# Coalescence stress of adhering hemispherical islands

Two islands that touch on a substrate can replace two free surfaces, each of energy $\gamma_s$ per unit area, by one grain boundary of energy $\gamma_{gb}$. The energy released per unit area of new boundary is the work of adhesion

$$w=2\gamma_s-\gamma_{gb}, \tag{1}$$

which we take to be positive. Curved islands must deform toward each other to enlarge the boundary, and if their centres cannot approach, the deformation leaves them in tension. For a square array of just-touching hemispheres of radius $R$ we shall show that the force per unit width $f$ and the volume-averaged stress $\bar\sigma$ are

$$f=\frac{\pi w}{6},\qquad \bar\sigma=\frac{w}{R}. \tag{2}$$

Neither contains an elastic constant. The first derivation finds the traction across the boundary and treats the edge of the boundary as a crack front. The second minimises the energy of the array and differentiates it with respect to the period.

## The model

The contact is of the Johnson–Kendall–Roberts (JKR) type: the bodies are linear elastic, and adhesion enters through $w$. The premises are as follows.

1. **Geometry.** Identical hemispheres stand on the plane $z=0$, with their centres on a square lattice of period $2R$ whose rows run along $x$ and $y$. Before it deforms, each island touches four neighbours at points on its rim.
2. **Support.** The substrate is rigid and frictionless. The base of an island stays in the plane $z=0$ and carries no shear traction. Each centre lies on two vertical mirror planes of the array and therefore does not move relative to the lattice. The period is held fixed: the array is the interior of a large one whose distant border is anchored to the substrate.
3. **Elasticity.** The islands are homogeneous, isotropic and linear elastic, free of body forces and unstressed before contact. With Young's modulus $E$ and Poisson's ratio $\nu$, the plane-strain modulus is $\bar E=E/(1-\nu^2)$.
4. **Adhesion.** All surface and interface energies are constants per unit undeformed area, so there is no surface stress. No force acts across an open gap, and no matter is transported.
5. **Small necks.** Each bonded region, or neck, is bounded by a circular arc of radius $a\ll R$ about the original point of contact. Near a neck an island is treated as an elastic half-space with a parabolic profile. The distant material of that half-space moves with the centre of the island, and the four necks of an island are independent.

Tension is counted positive. The quantity $f$ is the force transmitted across a vertical cut normal to a row, per unit length of the cut. The quantity $\bar\sigma$ is the average of $\sigma_{xx}$ over the volume of an island,

$$V=\tfrac23\pi R^3,$$

with the empty space between islands excluded. By the fourfold symmetry, $\sigma_{yy}$ has the same average.

Two reflections simplify the problem. First, reflect the array in the plane $z=0$ to obtain a layer of complete spheres. By symmetry the equatorial plane of each sphere has no normal displacement and no shear traction, which are the conditions of premise 2. The field in a hemisphere is therefore the upper half of the field in a sphere. A neck is a half-disc, and its force and energy are half those of the full circular contact.

Second, the plane midway between two neighbours is a mirror plane. The grain boundary stays flat and carries no shear traction, and it is enough to consider the island on one side of it.

Let $r$ be the distance from the point of contact, measured in the boundary plane. The undeformed surface lies at a distance $R-\sqrt{R^2-r^2}$ from that plane, which becomes $r^2/2R$ under premise 5. For later use, let the centres be a distance $2R+2\delta$ apart; the just-touching array has $\delta=0$. If $u(r)$ is the outward normal displacement of the surface and $t(r)$ the tensile normal traction on it, the boundary conditions are

$$u(r)=\delta+\frac{r^2}{2R}\quad(r\le a),\qquad t(r)=0\quad(r>a). \tag{3}$$

## First derivation: traction and crack-front equilibrium

### The traction that closes the gap

In this derivation $\delta=0$ throughout. Boussinesq's solution for a normal point force on an isotropic half-space gives, by superposition,

$$u(\mathbf r)=\frac{1}{\pi\bar E}\int\frac{t(r')}{|\mathbf r-\mathbf r'|}\,d^2r', \tag{4}$$

where the integral covers the full disc $r'<a$. We seek a traction of the form

$$t(r)=t_0\left(1-\frac{r^2}{a^2}\right)^{-1/2}+t_1\left(1-\frac{r^2}{a^2}\right)^{1/2}. \tag{5}$$

To evaluate (4) at a point inside the disc, use polar coordinates centred on that point, with the angle $\varphi$ measured from the radial direction. The radial factor of the area element cancels the denominator. What remains is the integral of $t$ along a chord through the point, followed by an integral over the direction of the chord, $0\le\varphi<\pi$.

The chord passes the centre of the disc at a distance $r\sin\varphi$, so its half-length $b$ satisfies $b^2=a^2-r^2\sin^2\varphi$. If $\ell$ is measured along the chord from its midpoint, then $a^2-r'^2=b^2-\ell^2$. The two chord integrals are

$$\int_{-b}^{b}\frac{d\ell}{\sqrt{b^2-\ell^2}}=\pi,\qquad \int_{-b}^{b}\sqrt{b^2-\ell^2}\,d\ell=\frac{\pi b^2}{2}.$$

Since $\int_0^\pi b^2\,d\varphi=\pi(a^2-r^2/2)$, the displacement inside the disc is

$$u(r)=\frac{\pi a\,t_0}{\bar E}+\frac{\pi t_1}{4a\bar E}\,(2a^2-r^2). \tag{6}$$

This must equal $r^2/2R$. The terms in $r^2$ give $t_1=-2\bar Ea/\pi R$. The constant terms must cancel, because the centres do not approach, and this gives $t_0=-t_1/2=\bar Ea/\pi R$. Hence

$$t(r)=\frac{\bar E}{\pi R}\,\frac{2r^2-a^2}{\sqrt{a^2-r^2}}. \tag{7}$$

This traction satisfies (3), and its inverse-square-root singularity carries a finite strain energy. By the uniqueness theorem of linear elasticity it is the solution for the given $a$. The neck is compressed for $r<a/\sqrt2$ and is in tension between that radius and its edge.

### The radius of the neck

The open gap around the neck is a crack whose front is the circle $r=a$. There is no shear on the boundary plane, so the crack is loaded in the opening mode. At a small distance $\rho=a-r$ inside the front, the traction has the form $K/\sqrt{2\pi\rho}$, which defines the stress intensity factor $K$. In (7) the numerator $2r^2-a^2$ tends to $a^2$ and the square root tends to $\sqrt{2a\rho}$, so that

$$K=\lim_{\rho\to0}\sqrt{2\pi\rho}\;t(a-\rho)=\frac{\bar E\,a^{3/2}}{\sqrt\pi\,R}. \tag{8}$$

By the reflection in $z=0$, this value holds along the whole semicircular front, including the points where it meets the substrate.

For an opening crack between identical isotropic solids, with plane strain at the front, Irwin's relation gives the elastic energy released per unit area of boundary opened:

$$\mathcal G=\frac{K^2}{\bar E}=\frac{\bar E\,a^3}{\pi R^2}. \tag{9}$$

Opening a unit area destroys grain boundary and creates two free surfaces, at a cost $w$. Griffith's condition for equilibrium of the front is thus $\mathcal G=w$, and the neck radius is

$$a_0=\left(\frac{\pi wR^2}{\bar E}\right)^{1/3}. \tag{10}$$

Because $\mathcal G$ increases with $a$, a smaller neck has $\mathcal G<w$ and grows, while a larger one has $\mathcal G>w$ and reopens. The radius $a_0$ is stable.

### The force per unit width

The force $F$ carried by one neck is the integral of (7) over the half-disc. With $r=a\sin\theta$,

$$F=\pi\int_0^a t(r)\,r\,dr=\frac{\bar Ea^3}{R}\int_0^{\pi/2}(2\sin^2\theta-1)\sin\theta\,d\theta=\frac{\bar Ea^3}{3R}. \tag{11}$$

The force is positive: the tension near the edge outweighs the compression at the centre. The modulus and the neck radius enter (9) and (11) through the same product $\bar Ea^3$. Eliminating it gives $F=\pi R\,\mathcal G/3$ for any $a$, and at equilibrium

$$F=\frac{\pi wR}{3}. \tag{12}$$

Now cut the array along a plane of grain boundaries. The cut crosses one neck in every length $2R$ and meets no other material of the film. Therefore

$$f=\frac{F}{2R}=\frac{\pi w}{6}. \tag{13}$$

### The average stress

Mechanical equilibrium without body forces reads $\partial_k\sigma_{ik}=0$, with summation over repeated indices. It implies $\partial_k(x_j\sigma_{ik})=\sigma_{ij}$, and the divergence theorem turns this into

$$\int_V\sigma_{ij}\,dV=\oint x_j\,T_i\,dS, \tag{14}$$

where $T_i$ is the traction on the surface of the island. Put the origin at the centre of the base and take $i=j=x$. The free surface carries no traction. The frictionless base carries a traction along $z$, and the two necks facing along $y$ carry tractions along $y$, so none of these contributes.

The remaining two necks lie at $x=\pm R$ under premise 5, and they carry the forces $\pm F$. Each contributes $RF$. It follows that

$$\bar\sigma=\frac{2RF}{V}=\frac{2R\,(\pi wR/3)}{2\pi R^3/3}=\frac{w}{R}. \tag{15}$$

For $i=j=z$ the surface integral vanishes, because the necks carry no vertical traction and the base lies at $z=0$. The average shear stresses vanish by the mirror symmetries. The mean stress of an island is thus an equal biaxial tension of magnitude $w/R$.

## Second derivation: energy minimum and virtual strain

We start again from the model and the displacement condition in (3), now keeping $\delta$ as a variable. The plan is to write the elastic energy as a functional of the surface displacement, to minimise the total energy, and to find its response to a change of period.

### The energy of a deformed surface

Consider a half-space with a coordinate $\xi$ along its surface and a depth $\zeta$. For a wavenumber $k>0$, the Airy stress function

$$\chi=-\frac{t_k}{k^2}\,(1+k\zeta)\,e^{-k\zeta}\cos k\xi$$

is biharmonic and decays with depth. It gives the normal stresses

$$\sigma_{\zeta\zeta}=t_k(1+k\zeta)e^{-k\zeta}\cos k\xi,\qquad \sigma_{\xi\xi}=t_k(1-k\zeta)e^{-k\zeta}\cos k\xi,$$

and a shear stress that vanishes at $\zeta=0$. The surface thus carries the normal traction $t_k\cos k\xi$. In plane strain, Hooke's law is

$$\bar E\,\varepsilon_{\zeta\zeta}=\sigma_{\zeta\zeta}-\frac{\nu}{1-\nu}\,\sigma_{\xi\xi}.$$

The outward displacement of the surface is the integral of $\varepsilon_{\zeta\zeta}$ over depth. The term in $\sigma_{\xi\xi}$ integrates to zero, and the other gives $u=(2t_k/\bar Ek)\cos k\xi$. A surface wave of wavenumber $k$ therefore has a stiffness $\bar Ek/2$ per unit area.

Different waves contribute independently to the energy, each with half its stiffness times its squared displacement. An axisymmetric displacement has the two-dimensional Fourier transform

$$\tilde u(k)=2\pi\int_0^\infty u(r)\,J_0(kr)\,r\,dr,$$

with $J_0$ the Bessel function of order zero. The elastic energy of the half-space is then

$$U=\frac{\bar E}{4}\int\frac{d^2k}{(2\pi)^2}\,k\,|\tilde u|^2=\frac{\bar E}{8\pi}\int_0^\infty k^2\,\tilde u(k)^2\,dk. \tag{16}$$

A neck involves two islands, each of which holds half the energy of a half-space. Equation (16) is therefore also the elastic energy of one neck.

### Reduction to a sum of squares

The energy (16) is simple in terms of $k$, whereas the constraint (3) is simple in terms of $r$. Both become simple if we introduce a function $g(s)$ through the Abel transform pair

$$u(r)=\frac{2}{\pi}\int_0^r\frac{g(s)\,ds}{\sqrt{r^2-s^2}},\qquad g(s)=\frac{d}{ds}\int_0^s\frac{u(r)\,r\,dr}{\sqrt{s^2-r^2}}. \tag{17}$$

Insert the first of these into $\tilde u$, exchange the order of integration, and use the Bessel integral

$$\int_s^\infty\frac{J_0(kr)\,r\,dr}{\sqrt{r^2-s^2}}=\frac{\cos ks}{k}.$$

The result is a cosine transform,

$$k\,\tilde u(k)=4\int_0^\infty g(s)\cos ks\,ds.$$

By Parseval's theorem for a square-integrable $g$, the integral over $k$ of the square of the last integral equals $(\pi/2)\int_0^\infty g^2\,ds$. Equation (16) becomes

$$U=\bar E\int_0^\infty g(s)^2\,ds. \tag{18}$$

According to (17), the values of $u$ on $r\le a$ determine those of $g$ on $s\le a$, and conversely. For the displacement prescribed in (3), the integral in the second member of (17) is $\delta s+s^3/3R$, so

$$g(s)=\delta+\frac{s^2}{R}\qquad(s<a). \tag{19}$$

For $s>a$ the function $g$ is unconstrained. The surface outside the neck carries no load, so the principle of minimum potential energy requires the least value of (18). This is reached by setting $g=0$ for $s>a$.

For $\delta=0$ the minimiser also keeps the gap open. At $r>a$ the first integral in (17) then stops at $s=a$. Its integrand $s^2/(R\sqrt{r^2-s^2})$ is positive, and the full range up to $s=r$ would give $u=r^2/2R$. Hence $u<r^2/2R$ outside the neck, and the islands do not overlap.

### The minimum over the neck radius

Forming the half-disc lowers the interface energy by $w\pi a^2/2$. Inserting (19) in (18) and adding this term gives the energy of one neck, relative to the unbonded islands:

$$\Phi(a,\delta)=\bar E\left(\delta^2a+\frac{2\delta a^3}{3R}+\frac{a^5}{5R^2}\right)-\frac{\pi wa^2}{2}. \tag{20}$$

It is stationary with respect to $a$ when

$$\frac{\partial\Phi}{\partial a}=\bar E\left(\delta+\frac{a^2}{R}\right)^2-\pi wa=0. \tag{21}$$

At $\delta=0$ the energy falls as $a$ increases from zero and rises for large $a$. Its minimum is at the single positive root of (21),

$$a_0^3=\frac{\pi wR^2}{\bar E}, \tag{22}$$

where $\partial^2\Phi/\partial a^2=3\pi w>0$.

Let $\Phi_m(\delta)$ be the value of $\Phi$ at this minimum as it moves with $\delta$. The change of $a$ does not contribute to the first derivative of $\Phi_m$, because $\partial\Phi/\partial a=0$. Therefore

$$\Phi_m'(0)=\left.\frac{\partial\Phi}{\partial\delta}\right|_{a_0,\,0}=\frac{2\bar Ea_0^3}{3R}=\frac{2\pi wR}{3}. \tag{23}$$

### The response to a virtual strain

Stretch the lattice by a small equal biaxial strain $\epsilon$. The period becomes $2R(1+\epsilon)$, so $\delta=R\epsilon$. Each island has four necks and shares each with a neighbour, which makes two necks per unit cell. To first order in $\epsilon$ the energy of a cell changes by

$$\Delta\Phi_{\rm cell}=2\,\Phi_m'(0)\,R\epsilon=\frac{4\pi}{3}\,wR^2\epsilon. \tag{24}$$

This energy is supplied by the film force. In each of the two directions, a force $2Rf$ works through a distance $2R\epsilon$, for a total of $8R^2f\epsilon$. Equating this work to (24) gives

$$f=\frac{\pi w}{6}.$$

The same energy can be counted within the island. Give every material point the displacement $(\epsilon x,\epsilon y,0)$. This keeps the necks bonded and the bases on the substrate, and it produces the required period. It leaves the bonded undeformed area unchanged and alters the elastic energy of an island by

$$\epsilon\int_V(\sigma_{xx}+\sigma_{yy})\,dV=2\bar\sigma\,\epsilon\,V.$$

Since the initial state is in equilibrium, the subsequent relaxation at the new period changes the energy at second order in $\epsilon$. Comparison with (24) then gives

$$\bar\sigma=\frac{2\pi wR^2/3}{V}=\frac{w}{R}.$$

Both parts of (2) have been recovered. They are related by $f=\bar\sigma h$, where $h=V/4R^2=\pi R/6$ is the thickness of a uniform film of the same volume. Among just-touching arrays of different scale, the stress varies as $1/R$ and the thickness as $R$, so their product is independent of island size.

## What each route assumes

### The common premises

Both routes use premises 1 to 5, and these define the range of validity of (2). The rigid, frictionless support permits the reflection that turns a hemisphere into half a sphere. The fixed period sets $\delta=0$. The condition $a\ll R$ permits the half-space, the parabolic profile and the independence of the necks. By (10) it is a condition on a single dimensionless group:

$$\frac{a_0}{R}=\left(\frac{\pi w}{\bar ER}\right)^{1/3}\ll1. \tag{25}$$

The modulus is thus absent from the result but present in its condition of validity. Since the premises are shared, the agreement of the routes checks the deductions made from them and does not test the premises themselves.

### The traction route

The first route takes Boussinesq's point-force solution as its elastic input. It assumes a trial traction, and relies on the uniqueness of the finite-energy solution to establish that the trial is the answer.

Its criterion for the neck radius is local. It requires the linear elastic singular field to hold up to the front, so that $K$ is defined and Irwin's relation applies, and it requires the front to be in Griffith equilibrium. The work of adhesion enters as the cost of moving that front.

The step from neck force to average stress uses stress equilibrium and the tractions on the whole surface of the island, including the absence of shear on the base. The route considers the array at the single period $2R$ and does not evaluate its total energy. Beyond (2), it supplies the distribution of traction (7).

### The energy route

The second route takes the stiffness of a sinusoidal surface wave as its elastic input. It admits any axisymmetric displacement of finite energy that satisfies the constraint, and needs no trial form. It uses neither the traction in the neck nor a stress intensity factor.

Its criterion for the neck radius is global: the sum of elastic and interface energies is a minimum. The work of adhesion enters as a uniform energy per unit area of the whole neck. The route also assumes that the period can be varied reversibly through neighbouring equilibrium states, so that the derivative of the energy is a force. Beyond (2), it supplies the dependence on $\delta$.

The two descriptions can be compared at any $a$. The work done by the traction (7) in closing the gap is

$$\frac12\int_0^a t(r)\,\frac{r^2}{2R}\,2\pi r\,dr=\frac{\bar Ea^5}{5R^2},$$

which is the elastic term of (20) at $\delta=0$. Its derivative with respect to the neck area $\pi a^2/2$ is $\bar Ea^3/\pi R^2$, in agreement with (9). The energy route thus reproduces for this geometry the Irwin relation that the traction route takes as given. At equilibrium the elastic energy is $\pi wa_0^2/5$, or $2/5$ of the interface energy released.

### The premises that remove the modulus

The cancellation of $\bar E$ rests on the just-touching spacing and on the parabolic profile. To see the role of the spacing, write $a=\alpha a_0$ and $\delta=\eta\,a_0^2/R$. Equation (20) becomes

$$\Phi=\pi wa_0^2\left(\eta^2\alpha+\frac23\eta\alpha^3+\frac15\alpha^5-\frac12\alpha^2\right).$$

The energy scale $wa_0^2$ and the displacement scale $a_0^2/R$ depend on the modulus in the same way, and their ratio is the force scale $wR$. On the branch through $\alpha=1$, $\eta=0$, the condition (21) and the neck force $F=\tfrac12\,\partial\Phi/\partial\delta$ give

$$\eta=\alpha^{1/2}-\alpha^2,\qquad F=\pi wR\left(\alpha^{3/2}-\tfrac23\alpha^3\right).$$

Expansion about $\alpha=1$ yields

$$F=\frac{\pi wR}{3}\left[1+\eta+O(\eta^2)\right],\qquad \eta=\delta\left(\frac{\bar E^2}{\pi^2w^2R}\right)^{1/3}. \tag{26}$$

The modulus therefore returns at first order in any departure from the just-touching spacing.

The slope in (26) is $dF/d\delta=\bar Ea_0/3$, which is positive. Suppose that alternate lines of islands shift so that successive necks along $x$ have $+\delta$ and $-\delta$. The energy of each such pair of necks rises by $\tfrac23\bar Ea_0\delta^2$ to second order. The symmetric arrangement of premise 2 is thus stable against small displacements that would pair the islands.

To see the role of the profile, replace $r^2/2R$ by a gap proportional to $r^n$, with $n>1$. By (17), $g=\delta+cs^n$ inside the neck, where the constant $c$ is fixed by the shape. At $\delta=0$ the minimum condition becomes $\bar Ec^2a^{2n}=\pi wa$, and the force is $F=\bar Eca^{n+1}/(n+1)$. Eliminating $a$ at fixed $w$ and $c$ gives

$$F\propto\bar E^{\,(n-2)/(2n-1)}.$$

The exponent vanishes at $n=2$, the profile of a sphere near its point of contact.

## Gold islands on silicon nitride

Take gold hemispheres of radius 10 nm, and represent the silicon nitride by the rigid, frictionless plane of premise 2. We assume the model values $\gamma_s$ = 1.2 J/m² and $\gamma_{gb}$ = 0.4 J/m², so that $w$ = 2 J/m². The results below that involve $w$ belong to this model.

The compiled room-temperature elastic constants of gold, as listed by Blaschke, are $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa. Premise 3 calls for an isotropic solid, and we construct two from these constants. Both have the bulk modulus $B=(C_{11}+2C_{12})/3$, equal to 173 GPa. Their shear moduli are the Voigt and Reuss averages,

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \mu_R=\frac{5(C_{11}-C_{12})\,C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

For either solid, $\bar E=4\mu(3B+\mu)/(3B+4\mu)$. The table follows from (10), (7), (11) and (15), evaluated separately for each.

| Quantity | Voigt solid | Reuss solid |
|---|---|---|
| Shear modulus $\mu$ (GPa) | 31.1 | 24.1 |
| Plane-strain modulus $\bar E$ (GPa) | 106 | 85.2 |
| Neck radius $a_0$ (nm) | 1.81 | 1.95 |
| Ratio $a_0/R$ | 0.181 | 0.195 |
| Displacement scale $a_0^2/R$ (nm) | 0.327 | 0.379 |
| Central traction $t(0)$ (GPa) | −6.12 | −5.28 |
| Neck force $F$ (nN) | 20.9 | 20.9 |
| Average stress $\bar\sigma$ (MPa) | 200 | 200 |

The softer solid forms a wider neck with a weaker compression at its centre, and it carries the same force. In both solids the magnitude of the central traction is more than ten times the average stress. For either, the array has an equivalent thickness of 5.24 nm, a force per unit width of 1.05 N/m and a volume-averaged tensile stress of 200 MPa.

The plot below shows the neck force $F$ against $\delta$, from (20) and (21) at $R$ = 10 nm and $w$ = 2 J/m², for the two solids and for a softer one with a quarter of the Voigt modulus. All three curves pass through $\pi wR/3$ = 20.9 nN at the just-touching spacing $\delta=0$. They cross there with different slopes $\bar Ea_0/3$, so the modulus returns as soon as the spacing changes, and the stiffest solid responds most strongly.

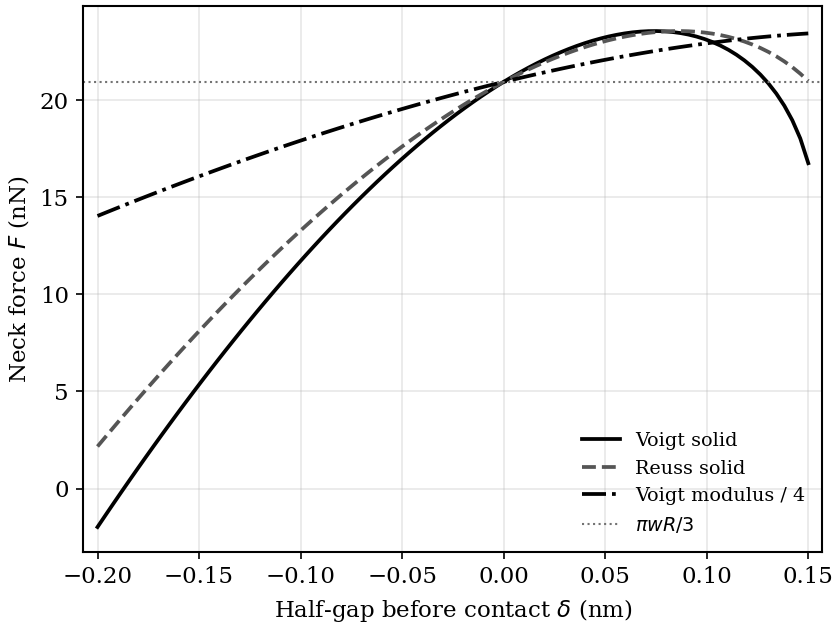

